# Relativistic Bethe sum rule

## 1. Premises and conventions

Units: $\hbar=c=1$; the speed of light returns in the numbers. One electron of mass $m$ moves in a static central potential energy $V(r)$:

$$H=\boldsymbol\alpha\cdot\mathbf p+\beta m+V(r),\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad \boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix}.$$

- $|0\rangle$ is a normalised bound state of definite parity with energy $E_0>0$ (rest energy included).
- $|n\rangle$ runs over a complete set of eigenstates of $H$. Sums include integrals over both continua.
- $f=e^{i\mathbf q\cdot\mathbf r}$, with real momentum transfer $\mathbf q$ and $q=|\mathbf q|$.
- The potential has the scaled form $V(r)=\varepsilon^2m\,v(\varepsilon mr)$, with $v$ attractive, smooth, bounded and fixed, and $\varepsilon\to0$. Then $V=O(\varepsilon^2m)$, bound-state momenta are $O(\varepsilon m)$, and $m-E_0=O(\varepsilon^2m)$.
- For small $\varepsilon$, $\|V\|<m$, so the spectrum has a gap around zero. "Positive-energy" means $E_n>0$: the bound states and the upper continuum.

Define

$$S=\sum_n(E_n-E_0)|\langle n|f|0\rangle|^2,\qquad S_\pm=\text{the part of }S\text{ with }E_n\gtrless0 .$$

**Claims.**

1. $S=0$.
2. At fixed $q$, for $\varepsilon\to0$: $\;S_+\to\dfrac{q^2}{2\sqrt{q^2+m^2}}$.
3. For $q=O(\varepsilon m)$ and a spherical state, to first relativistic order:

$$S_+=\frac{q^2}{2m}\left[1-\frac{q^2}{2m^2}-\frac{5\langle p^2\rangle}{6m^2}\right].$$

"Spherical" means $\langle p_ip_j\rangle=\tfrac13\delta_{ij}\langle p^2\rangle$. This holds for every $j=\tfrac12$ state, because a rank-2 tensor has no expectation value there. It also holds for any subshell averaged over $m_j$.

## 2. All Dirac states

$V$ and $\beta$ commute with $f$, and $\mathbf pf=f(\mathbf p+\mathbf q)$. Hence

$$[H,f]=\boldsymbol\alpha\cdot\mathbf q\,f,\qquad (H-E_0)f|0\rangle=\boldsymbol\alpha\cdot\mathbf q\,f|0\rangle. \tag{1}$$

Completeness gives

$$S=\langle0|f^\dagger(H-E_0)f|0\rangle=\langle0|\boldsymbol\alpha\cdot\mathbf q|0\rangle .$$

From $[H,\mathbf r]=-i\boldsymbol\alpha$ follows $\boldsymbol\alpha=i[H,\mathbf r]$. The bound state decays at large $r$, so $\mathbf r|0\rangle$ is normalisable, and

$$\langle0|\boldsymbol\alpha|0\rangle=i\langle0|(E_0\mathbf r-\mathbf rE_0)|0\rangle=0 .$$

Therefore $S=0$ and $S_-=-S_+$. This step uses no expansion in $\varepsilon$.

## 3. Positive energies, weak binding, fixed $q$

Let $\Lambda$ project on the positive-energy eigenstates of $H$. By (1),

$$S_+=\langle0|f^\dagger\Lambda\,\boldsymbol\alpha\cdot\mathbf q\,f|0\rangle=\langle0|(f^\dagger\Lambda f)\,\boldsymbol\alpha\cdot\mathbf q|0\rangle. \tag{2}$$

Both factors are bounded, so the limit can be taken in each.

- **Projector.** $\Lambda$ follows from the resolvent $(H-i\eta)^{-1}$ integrated over real $\eta$. The resolvent identity gives $\Lambda=\Lambda_0+O(\|V\|/m)$, where $\Lambda_0$ belongs to $V=0$. With $E_p=\sqrt{p^2+m^2}$,

$$\Lambda_0=\frac12\left(1+\frac{\boldsymbol\alpha\cdot\mathbf p+\beta m}{E_p}\right).$$

- **Shift.** $f^\dagger\Lambda_0f$ is $\Lambda_0$ with $\mathbf p\to\mathbf p+\mathbf q$. As the momenta in $|0\rangle$ tend to zero, it tends to $\tfrac12[1+(\boldsymbol\alpha\cdot\mathbf q+\beta m)/E_q]$.
- **State.** The lower components are $(E_0+m-V)^{-1}\boldsymbol\sigma\cdot\mathbf p$ times the upper ones, hence $O(\varepsilon)$. In the limit $\beta|0\rangle=|0\rangle$.

The matrices $\boldsymbol\alpha$ and $\beta\boldsymbol\alpha$ connect upper with lower components, so their expectation values vanish in the limit. Since $(\boldsymbol\alpha\cdot\mathbf q)^2=q^2$,

$$S_+\to\frac12\left\langle\boldsymbol\alpha\cdot\mathbf q+\frac{q^2+m\beta\,\boldsymbol\alpha\cdot\mathbf q}{E_q}\right\rangle=\frac{q^2}{2\sqrt{q^2+m^2}}. \tag{3}$$

This is claim 2.

## 4. The free two-component transformation

From here on $q=O(\varepsilon m)$. The leading value of $S_+$ is then $O(\varepsilon^2m)$, and the first correction is $O(\varepsilon^4m)$. Terms $O(\varepsilon^6m)$ are dropped.

Let $h=\boldsymbol\alpha\cdot\mathbf p+\beta m$. Then $h^2=E_p^2$ and $\beta h+h\beta=2m$. Define

$$U=\frac{E_p+\beta h}{N_p}=\frac{E_p+m+\beta\,\boldsymbol\alpha\cdot\mathbf p}{N_p},\qquad N_p=\sqrt{2E_p(E_p+m)} .$$

*Unitarity:*

$$(E_p+\beta h)(E_p+h\beta)=2E_p^2+2mE_p=N_p^2 .$$

*Diagonal form:*

$$(E_p+\beta h)h=E_ph+\beta E_p^2=\beta E_p(E_p+\beta h)\quad\Rightarrow\quad UhU^\dagger=\beta E_p .$$

A plane-wave factor $e^{i\mathbf k\cdot\mathbf r}$ raises the momentum from $\mathbf p$ to $\mathbf p'=\mathbf p+\mathbf k$:

$$Ue^{i\mathbf k\cdot\mathbf r}U^\dagger=e^{i\mathbf k\cdot\mathbf r}\,U(\mathbf p')U^\dagger(\mathbf p).$$

Write $E=E_p$, $E'=E_{p'}$. Multiply out with $\beta\boldsymbol\alpha=-\boldsymbol\alpha\beta$. The upper diagonal block of $U(\mathbf p')U^\dagger(\mathbf p)$ is

$$G(\mathbf p',\mathbf p)=\frac{(E'+m)(E+m)+\boldsymbol\sigma\cdot\mathbf p'\,\boldsymbol\sigma\cdot\mathbf p}{N_{p'}N_p}. \tag{4}$$

The off-diagonal part is

$$\frac{(E+m)\beta\,\boldsymbol\alpha\cdot\mathbf p'-(E'+m)\beta\,\boldsymbol\alpha\cdot\mathbf p}{N_{p'}N_p}=\frac{\beta\,\boldsymbol\alpha\cdot\mathbf k}{2m}+O(\varepsilon^3). \tag{5}$$

**Expansion of $G$.** From $E_p=m+p^2/2m+\dots$,

$$E_p+m=2m\left(1+\frac{p^2}{4m^2}\right),\quad N_p=2m\left(1+\frac{3p^2}{8m^2}\right),\quad \frac{E_p+m}{N_p}=1-\frac{p^2}{8m^2},$$

each up to relative order $\varepsilon^4$. With $\boldsymbol\sigma\cdot\mathbf p'\,\boldsymbol\sigma\cdot\mathbf p=\mathbf p'\cdot\mathbf p+i\boldsymbol\sigma\cdot(\mathbf p'\times\mathbf p)$,

$$G=1-\frac{p'^2+p^2-2\mathbf p'\cdot\mathbf p}{8m^2}+\frac{i\boldsymbol\sigma\cdot(\mathbf p'\times\mathbf p)}{4m^2}
=1-\frac{k^2}{8m^2}+\frac{i\boldsymbol\sigma\cdot(\mathbf k\times\mathbf p)}{4m^2}+O(\varepsilon^4). \tag{6}$$

## 5. Hamiltonian and density operator in the upper block

**Potential.** $V$ is a superposition of plane waves with $k=O(\varepsilon m)$. In (6), $-k^2$ becomes $\nabla^2$ acting on $V$, and $i\mathbf k$ becomes $\nabla$ acting on $V$. The upper block of $UHU^\dagger$ is

$$H_+=E_p+V+\frac{\nabla^2V}{8m^2}+\frac{\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{4m^2}. \tag{7}$$

**Remaining coupling.** By (5), $UHU^\dagger$ keeps an off-diagonal part $W=O(\varepsilon\cdot\varepsilon^2m)=O(\varepsilon^3m)$. A further unitary $e^K$ removes it, with leading term $K=\beta W/2m=O(\varepsilon^3)$, because $[K,\beta m]=-W$. Two consequences:

- The diagonal blocks of the Hamiltonian change by $O(W^2/m)=O(\varepsilon^6m)$, which is dropped.
- The off-diagonal part of $UfU^\dagger$ is $O(\varepsilon)$, so $K$ changes the upper block of the transformed $f$ by $O(\varepsilon^4)$. In $S_+$ this multiplies an energy difference $O(\varepsilon^2m)$ and is dropped too.

**Density operator.** Equation (6) with $\mathbf k=\mathbf q$ gives

$$F=f(1+A),\qquad A=-\frac{q^2}{8m^2}+iB,\qquad B=\frac{\boldsymbol\sigma\cdot(\mathbf q\times\mathbf p)}{4m^2}=B^\dagger. \tag{8}$$

The state $|0\rangle$ is now a two-component eigenstate of $H_+$. Completeness within the upper block yields

$$S_+=\langle F^\dagger(H_+-E_0)F\rangle=\langle F^\dagger[H_+,F]\rangle. \tag{9}$$

## 6. Evaluation to first relativistic order

Insert (8) in (9), with $D=f^\dagger[H_+,f]$:

$$F^\dagger[H_+,F]=(1+A^\dagger)D(1+A)+(1+A^\dagger)[H_+,A].$$

- $\langle[H_+,A]\rangle=0$, since $|0\rangle$ is an eigenstate of $H_+$.
- $A^\dagger[H_+,A]=O(\varepsilon^2\cdot\varepsilon^4m)$ is dropped.

There remains

$$S_+=\langle D\rangle+\langle A^\dagger D_0+D_0A\rangle,\qquad D_0=\frac{q^2+2\mathbf q\cdot\mathbf p}{2m}, \tag{10}$$

where $D_0$ is the leading part of $D$.

**Second term of (10).** $D_0$ and $B$ are both functions of $\mathbf p$, and $D_0$ contains no spin. So $i(D_0B-BD_0)=0$. Parity gives $\langle\mathbf p\rangle=0$. Hence

$$\langle A^\dagger D_0+D_0A\rangle=-\frac{q^2}{4m^2}\langle D_0\rangle=-\frac{q^2}{2m}\,\frac{q^2}{4m^2}. \tag{11}$$

The spin part of the density operator has cancelled.

**First term of (10).** $V$ and $\nabla^2V$ commute with $f$. The momentum-dependent terms of (7) are shifted:

$$D=E_{|\mathbf p+\mathbf q|}-E_p+\frac{\boldsymbol\sigma\cdot(\nabla V\times\mathbf q)}{4m^2}.$$

The last term is odd under parity and has zero expectation value. For the rest use $E_p=m+p^2/2m-p^4/8m^3$ and

$$|\mathbf p+\mathbf q|^4-p^4=q^4+2p^2q^2+4(\mathbf p\cdot\mathbf q)^2+4(p^2+q^2)\,\mathbf p\cdot\mathbf q .$$

The terms odd in $\mathbf p$ vanish by parity. For a spherical state $\langle(\mathbf p\cdot\mathbf q)^2\rangle=\tfrac13q^2\langle p^2\rangle$, so

$$\left\langle|\mathbf p+\mathbf q|^4-p^4\right\rangle=q^4+\tfrac{10}{3}q^2\langle p^2\rangle ,$$

$$\langle D\rangle=\frac{q^2}{2m}-\frac{q^4+\tfrac{10}{3}q^2\langle p^2\rangle}{8m^3}
=\frac{q^2}{2m}\left[1-\frac{q^2}{4m^2}-\frac{5\langle p^2\rangle}{6m^2}\right]. \tag{12}$$

**Sum.** Add (11) and (12):

$$\boxed{\,S_+=\frac{q^2}{2m}\left[1-\frac{q^2}{2m^2}-\frac{5\langle p^2\rangle}{6m^2}\right]+O(\varepsilon^6m)\,} \tag{13}$$

Half of the $q^2$ correction comes from the kinetic energy. The other half comes from the reduced weight of the upper block, $F^\dagger F=1-q^2/4m^2$ to this order. The $\langle p^2\rangle$ correction comes from the kinetic energy.

## 7. One expression behind both limits

For $V=0$ and initial momentum $\mathbf p$, the positive-energy sum is $w=(E'-E)\,G^\dagger G$, with $\mathbf p'=\mathbf p+\mathbf q$. From (4), using $p^2=(E-m)(E+m)$ and its primed form,

$$G^\dagger G=\frac{(E'+m)(E+m)+2\mathbf p\cdot\mathbf p'+(E'-m)(E-m)}{4EE'} ,$$

$$w(\mathbf p,\mathbf q)=\frac{E'-E}{2}\left(1+\frac{m^2+\mathbf p\cdot\mathbf p'}{EE'}\right). \tag{14}$$

- At $\mathbf p=0$: $w=(E_q-m)(E_q+m)/2E_q=q^2/2E_q$, which is (3).
- Averaged over the directions of $\mathbf p$ and expanded to fourth order in momenta, $w$ gives the bracket of (13), with $p^2$ in place of $\langle p^2\rangle$.

The potential enters (13) through $\langle p^2\rangle$; its explicit terms have dropped out.

## 8. Illustration: model of the silver L shell

**Model.** One electron with $n=2$ moves in the field of a nucleus of charge number $Z=47$, reduced by an assumed screening of 4 charges. So $Z_{\rm eff}=43$, the same for all L subshells, and $\varepsilon=Z_{\rm eff}\alpha$, with $\alpha$ the fine-structure constant.

In the scaled length $x=\varepsilon mr$, the Coulomb potential is $v=-1/x$. To meet the smoothness premise, $v$ is smoothed for $x<s$ and kept between $-1/x$ and 0 there. In scaled momenta $\boldsymbol\pi=\mathbf p/\varepsilon m$, Hardy's inequality $\langle x^{-2}\rangle\le4\langle\pi^2\rangle$ bounds the change of potential energy by $4s\langle\pi^2\rangle$. It vanishes for $s\to0$, and the model takes $\langle p^2\rangle$ in this limit.

**Mean square momentum.** The correction in (13) needs $\langle p^2\rangle$ at leading order. The Coulomb level is $-(Z_{\rm eff}\alpha)^2m/2n^2$, and the virial theorem makes the mean kinetic energy its negative:

$$\frac{\langle p^2\rangle}{m^2}=\frac{(Z_{\rm eff}\alpha)^2}{n^2}=0.0246\qquad(n=2).$$

The value is the same for 2s and 2p. For $2p_{3/2}$, formula (13) applies to the average over $m_j$.

**Sum.** Take $q=0.3\,mc$ and $mc^2=511$ keV.

| Quantity | Value |
|---|---|
| $q^2/2m$ | 23.0 keV |
| $q^2/2m^2c^2$ | 0.0450 |
| $5\langle p^2\rangle/6m^2c^2$ | 0.0205 |
| bracket of (13) | 0.934 |
| $S_+$ from (13) | 21.5 keV |
| weak-binding limit (3) | 22.0 keV |

In this model the momentum-transfer correction exceeds the binding correction. The positive-energy sum is $S_+=21.5$ keV per L-shell electron. By claim 1, the negative-energy states contribute the opposite amount, $S_-=-21.5$ keV, to this order.

The curve of (13) starts below that of the weak-binding limit (3) by the binding correction, 0.0205, and the gap widens as $q$ grows. Both are plotted as $S_+$ divided by $q^2/2m$ against $q$, with $Z_{\rm eff}=43$ and $n=2$ held fixed in (13). The widening comes from the terms beyond $q^2$ in the bracket, which (3) contains and (13) drops.

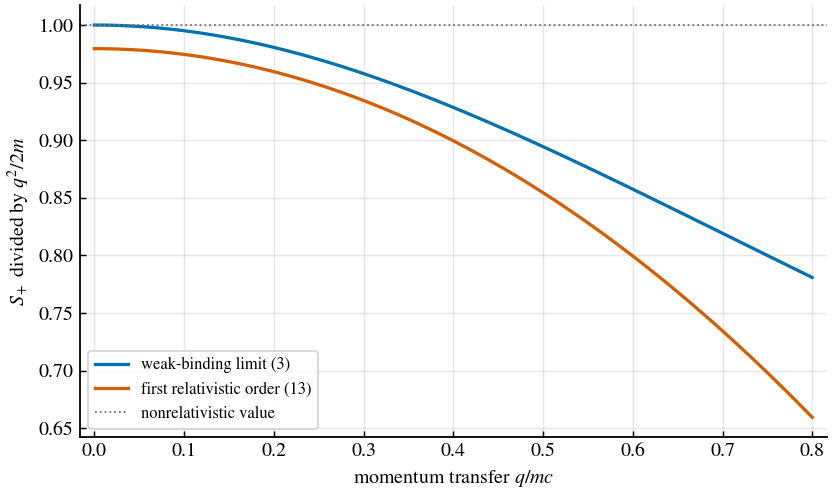

